# Magnetic force and pressure in a spin-lattice potential for nickel

A spin-lattice potential adds an exchange energy that depends on distance to an embedded-atom (EAM) energy. Since the exchange depends on distance, disordering the spins changes the forces between atoms, and with them the pressure and the equilibrium volume. This tutorial derives the force, the pressure and the volume strain, and evaluates them for a model of fcc nickel, a contact metal.

## 1. Premises and conventions

**Energy.** Identical atoms sit at positions $\mathbf r_i$ and carry classical spins $\mathbf s_i$ of fixed length $|\mathbf s_i|=1$. The potential energy is

$$
H=E_{\rm EAM}-\frac12\sum_{i\neq j}J(r_{ij})\,(\mathbf s_i\cdot\mathbf s_j-1),
$$

$$
E_{\rm EAM}=\sum_i G(\rho_i)+\frac12\sum_{i\ne j}\phi(r_{ij}),\qquad \rho_i=\sum_{j\neq i}\psi(r_{ij}).
$$

Here $G$ is the embedding energy, $\phi$ the pair energy and $\psi$ the density that one atom contributes at the site of another. All functions are differentiable, and $J$ vanishes beyond a finite cutoff.

**Counting.** The double sum visits each pair twice and the factor $1/2$ compensates, so one pair contributes $-J(r_{ij})(\mathbf s_i\cdot\mathbf s_j-1)$. If a potential is written without the factor $1/2$, with exchange $\tilde J$, then $J=2\tilde J$ must be inserted in every formula below.

**Reference state.** When all spins are parallel, $\mathbf s_i\cdot\mathbf s_j-1=0$ for every pair and for any atomic positions. The magnetic term then contributes no energy, no force and no elastic stiffness. $E_{\rm EAM}$ therefore describes the fully aligned ferromagnet, including its bulk modulus.

**Lattice and temperature.** For the pressure, the atoms occupy the sites of a cubic lattice with one atom per primitive cell. They move only by uniform scaling of that lattice. The spins are in thermal equilibrium at temperature $T$. Lattice vibrations are left out, so the strain derived here is the magnetic part alone.

## 2. The force on an atom

Let $\mathbf e_{ij}=(\mathbf r_i-\mathbf r_j)/r_{ij}$ be the unit vector from atom $j$ to atom $i$. Then $\partial r_{ij}/\partial\mathbf r_i=\mathbf e_{ij}$. The force is $\mathbf F_i=-\partial H/\partial\mathbf r_i$, taken with all spin directions fixed.

Moving atom $i$ changes three kinds of terms:

1. The pair energies $\phi(r_{ij})$ change with slope $\phi'(r_{ij})\,\mathbf e_{ij}$.
2. The density $\rho_i$ changes through all neighbours, and each $\rho_j$ changes through its one contribution from atom $i$. Together they give the slope $[G'(\rho_i)+G'(\rho_j)]\,\psi'(r_{ij})\,\mathbf e_{ij}$ for each neighbour.
3. The exchange energies change with slope $-J'(r_{ij})(\mathbf s_i\cdot\mathbf s_j-1)\,\mathbf e_{ij}$.

Adding these and reversing the sign gives

$$
\mathbf F_i=\sum_{j\ne i}\mathbf e_{ij}\Big\{-\phi'(r_{ij})-[G'(\rho_i)+G'(\rho_j)]\psi'(r_{ij})+J'(r_{ij})(\mathbf s_i\cdot\mathbf s_j-1)\Big\}.
$$

The magnetic addition to the pair force is thus

$$
f^{\rm mag}_{ij}=J'(r_{ij})\,(\mathbf s_i\cdot\mathbf s_j-1),
$$

where a positive value means repulsion. The bracket is never positive, because the spins have unit length. If the exchange weakens with distance, $J'<0$, any misalignment of the two spins pushes the atoms apart.

## 3. The pressure

Let $N$ atoms fill the volume $V=N\Omega$. With the lattice sites fixed by $\Omega$, the free energy of the spin system is

$$
\mathcal F=-k_BT\ln Z,\qquad Z=\int\prod_i d\mathbf s_i\;e^{-H/k_BT}.
$$

The integration runs over unit spheres, whose size does not depend on $V$. Differentiation therefore acts on $H$ alone:

$$
P=-\frac{\partial\mathcal F}{\partial V}\bigg|_T=-\left\langle\frac{\partial H}{\partial V}\right\rangle .
$$

Under uniform scaling every distance is proportional to $\Omega^{1/3}$, so

$$
\frac{dr_j}{d\Omega}=\frac{r_j}{3\Omega}.
$$

Here $r_j$ is the distance from a chosen atom 0 to atom $j$. All sites are equivalent, so the magnetic energy per atom is $-\frac12\sum_jJ(r_j)(\mathbf s_0\cdot\mathbf s_j-1)$ after averaging. Its explicit volume derivative, with the sign reversed, gives

$$
\boxed{P_{\rm mag}=\frac{1}{6\Omega}\sum_{j\ne0}r_jJ'(r_j)\big(\langle\mathbf s_0\cdot\mathbf s_j\rangle-1\big)}
$$

The factor $6$ is the product of $2$ from pair counting and $3$ from the three dimensions. The total pressure is $P=P_{\rm lat}+P_{\rm mag}$, where $P_{\rm lat}=-dE_{\rm EAM}/dV$.

## 4. Mean-field spin correlations

The pressure needs $\langle\mathbf s_0\cdot\mathbf s_j\rangle$. Write $\mathbf s_i=\mathbf m+\boldsymbol\delta_i$ with $\mathbf m=\langle\mathbf s_i\rangle$. The mean-field premise is that the products $\boldsymbol\delta_i\cdot\boldsymbol\delta_j$ of different sites are dropped:

$$
\mathbf s_i\cdot\mathbf s_j\to\mathbf m\cdot\mathbf s_i+\mathbf m\cdot\mathbf s_j-m^2 .
$$

Define $J_0=\sum_{j\neq0}J(r_j)$ and take $J_0>0$. The magnetic energy becomes

$$
H_{\rm MF}=-J_0\sum_i\mathbf m\cdot\mathbf s_i+\frac N2J_0(m^2+1).
$$

The spins are now independent, so $\langle\mathbf s_0\cdot\mathbf s_j\rangle=m^2$ for $j\neq0$.

**Free energy.** With $x=J_0m/k_BT$, one spin contributes the integral

$$
2\pi\int_{-1}^{1}e^{xu}\,du=4\pi\frac{\sinh x}{x}.
$$

The magnetic free energy per atom is therefore

$$
f=\frac{J_0}{2}(m^2+1)-k_BT\ln\!\left(4\pi\frac{\sinh x}{x}\right).
$$

Its derivative with respect to $m$ is $J_0[m-L(x)]$, where $L(x)=\coth x-1/x$ is the Langevin function. The thermal average of a spin along $\mathbf m$ is $L(x)$, so self-consistency requires

$$
m=L\!\left(\frac{J_0m}{k_BT}\right).
$$

**Curie temperature.** The partial-fraction series of $\coth x$ gives

$$
\frac{L(x)}{x}=\sum_{n=1}^{\infty}\frac{2}{x^2+n^2\pi^2}.
$$

Every term falls as $x>0$ grows. The sum starts at $\frac{2}{\pi^2}\cdot\frac{\pi^2}{6}=\frac13$ for $x\to0$ and tends to zero for $x\to\infty$. For $m>0$, the self-consistency condition reads $L(x)/x=k_BT/J_0$. It has one solution if $k_BT/J_0<1/3$, and none otherwise. Hence

$$
k_BT_C=\frac{J_0}{3}=\frac13\sum_{j\ne0}J(r_j).
$$

Below $T_C$, values of $m$ between zero and the solution satisfy $L(x)>m$, because $L(x)/x$ there exceeds $k_BT/J_0$. The slope $J_0[m-L(x)]$ is then negative, and $f$ falls all the way from $m=0$ to the solution. The ordered solution has the lower free energy and is the one to use. At and above $T_C$, $m=0$.

## 5. Pressure and strain in mean field

Inserting $\langle\mathbf s_0\cdot\mathbf s_j\rangle=m^2$ into the boxed formula gives

$$
P_{\rm mag}=-\frac{1-m^2}{6\Omega}\sum_{j\ne0}r_jJ'(r_j).
$$

The scaling rule gives $dJ_0/d\Omega=\frac{1}{3\Omega}\sum_jr_jJ'(r_j)$. With $J_0=3k_BT_C$, the pressure takes a form that contains no individual neighbour shell:

$$
P_{\rm mag}=-\frac{1-m^2}{2}\frac{dJ_0}{d\Omega}
=-\frac32(1-m^2)\,k_B\frac{dT_C}{d\Omega}.
$$

**Consistency with the free energy.** The magnetization itself changes with volume, but $\partial f/\partial m=0$ at the solution, so this change does not enter the first derivative of $f$. At fixed $m$ and $T$,

$$
\frac{\partial f}{\partial J_0}=\frac{m^2+1}{2}-mL(x)=\frac{1-m^2}{2}.
$$

Multiplication by $-dJ_0/d\Omega$ reproduces $P_{\rm mag}$. The averaged force and the mean-field free energy thus give the same pressure.

**Volume strain.** Let $\Omega_0$ be the volume per atom of the aligned reference state at zero pressure, and let $\omega=(\Omega-\Omega_0)/\Omega_0$. Near $\Omega_0$,

$$
P_{\rm lat}=-B\omega+O(\omega^2),
$$

where $B$ is the bulk modulus of the aligned state. At zero external pressure $P_{\rm lat}+P_{\rm mag}=0$.

Now count orders in the strength of the distance dependence of $J$, at a temperature away from $T_C$. $P_{\rm mag}$ is of first order, and so is $\omega$. The change of $P_{\rm mag}$ caused by the strain is the product of $\omega$ and a volume derivative of $P_{\rm mag}$, hence at least of second order. To first order,

$$
\boxed{\omega=\frac{P_{\rm mag}(\Omega_0,T)}{B}=-\frac{3k_B}{2B}(1-m^2)\frac{dT_C}{d\Omega}\bigg|_{\Omega_0}}
$$

A Curie temperature that falls on expansion gives a positive strain: the lattice expands as the spins disorder. A Curie temperature that rises on expansion gives a contraction. For a cubic crystal the linear strain is $\omega/3$ to the same order.

## 6. Numerical illustration: fcc nickel at 500 K

**Inputs.** The compiled Curie temperature of nickel is 627.5 K (M. Pajda 2001), and the compiled bulk modulus is 187.6 GPa at 0 K (Changle Li 2021). The model assigns this $T_C$ to the volume $\Omega_0$ and this $B$ to the aligned state.

The remaining parameters are assumed. The lattice parameter is an assumed 0.35 nm. Exchange acts between the 12 nearest neighbours and has the assumed form

$$
J(r)=J_1\exp\!\left[-q\left(\frac r{r_1}-1\right)\right],\qquad r_1=\frac{a}{\sqrt2},
$$

with an assumed decay parameter $q=$ 3. The cutoff lies between the first and second shells, and $J$ is brought smoothly to zero there without changing its value or slope near $r_1$. The resulting pressure and strain belong to this model.

**Step 1: geometry and exchange.** An fcc cube holds four atoms, so $\Omega_0=a^3/4=$ 0.0107 nm³, and $r_1=$ 0.247 nm. From $12J_1=3k_BT_C$ follows $J_1=k_BT_C/4=$ 13.5 meV.

**Step 2: magnetization.** Since $J_0=3k_BT_C$, the self-consistency condition is

$$
\frac{L(x)}{x}=\frac{T}{3T_C},\qquad m=L(x).
$$

Its positive root is $x=$ 2.06, which gives $m=$ 0.548 and $1-m^2=$ 0.699.

**Step 3: pair force.** The slope at the nearest-neighbour distance is $J'(r_1)=-qJ_1/r_1$. The mean magnetic pair force is

$$
\langle f^{\rm mag}\rangle=J'(r_1)(m^2-1)=\frac{qJ_1}{r_1}(1-m^2),
$$

which equals 11.5 meV/Å. It is positive, hence repulsive.

**Step 4: pressure.** Twelve neighbours at $r_1$ give

$$
P_{\rm mag}=\frac{12\,r_1\langle f^{\rm mag}\rangle}{6\Omega_0}
=\frac{q\,k_BT_C}{2\Omega_0}(1-m^2),
$$

which equals 0.848 GPa.

**Step 5: strain.** Division by $B$ gives the volume strain. The table also lists the state above $T_C$, where $m=0$ and the factor $1-m^2$ reaches one.

| State | $m$ | $P_{\rm mag}$ (GPa) | Volume strain (%) | Linear strain (%) |
|---|---:|---:|---:|---:|
| Aligned reference | 1 | 0 | 0 | 0 |
| 500 K | 0.548 | 0.848 | 0.452 | 0.151 |
| Above $T_C$ | 0 | 1.21 | 0.646 | 0.215 |

At 500 K, spin disorder therefore expands the model crystal by 0.452 % in volume relative to the aligned state.

Below $T_C$ the volume strain is smaller than the value for fully disordered spins, 0.646 %, which it reaches at $T_C$ and keeps above it. The curve shows the first-order mean-field strain against temperature, with $q=$ 3, $a=$ 0.35 nm, $B=$ 187.6 GPa and $T_C=$ 627.5 K held fixed. It rises more steeply as $T_C$ is approached from below.

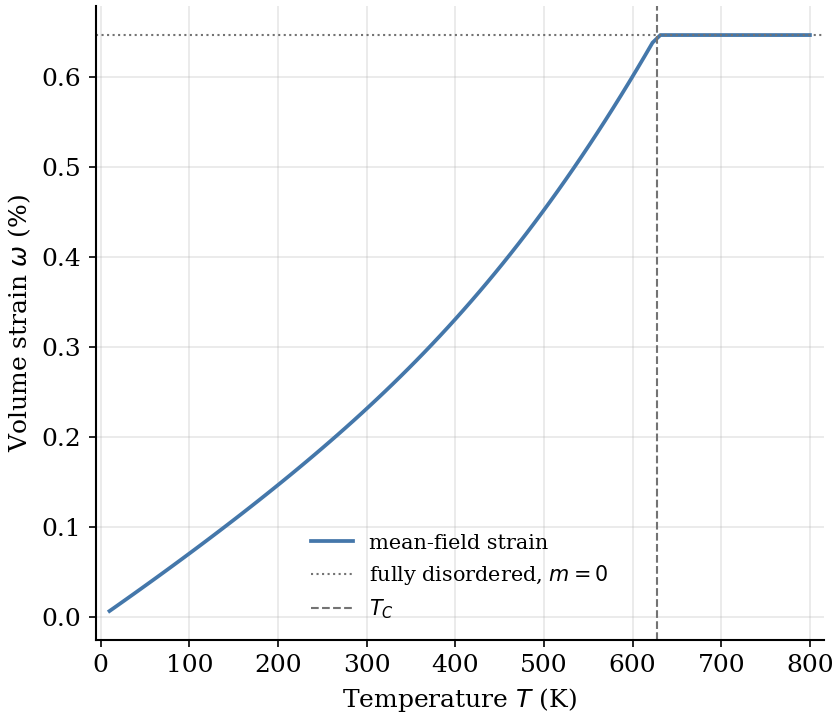

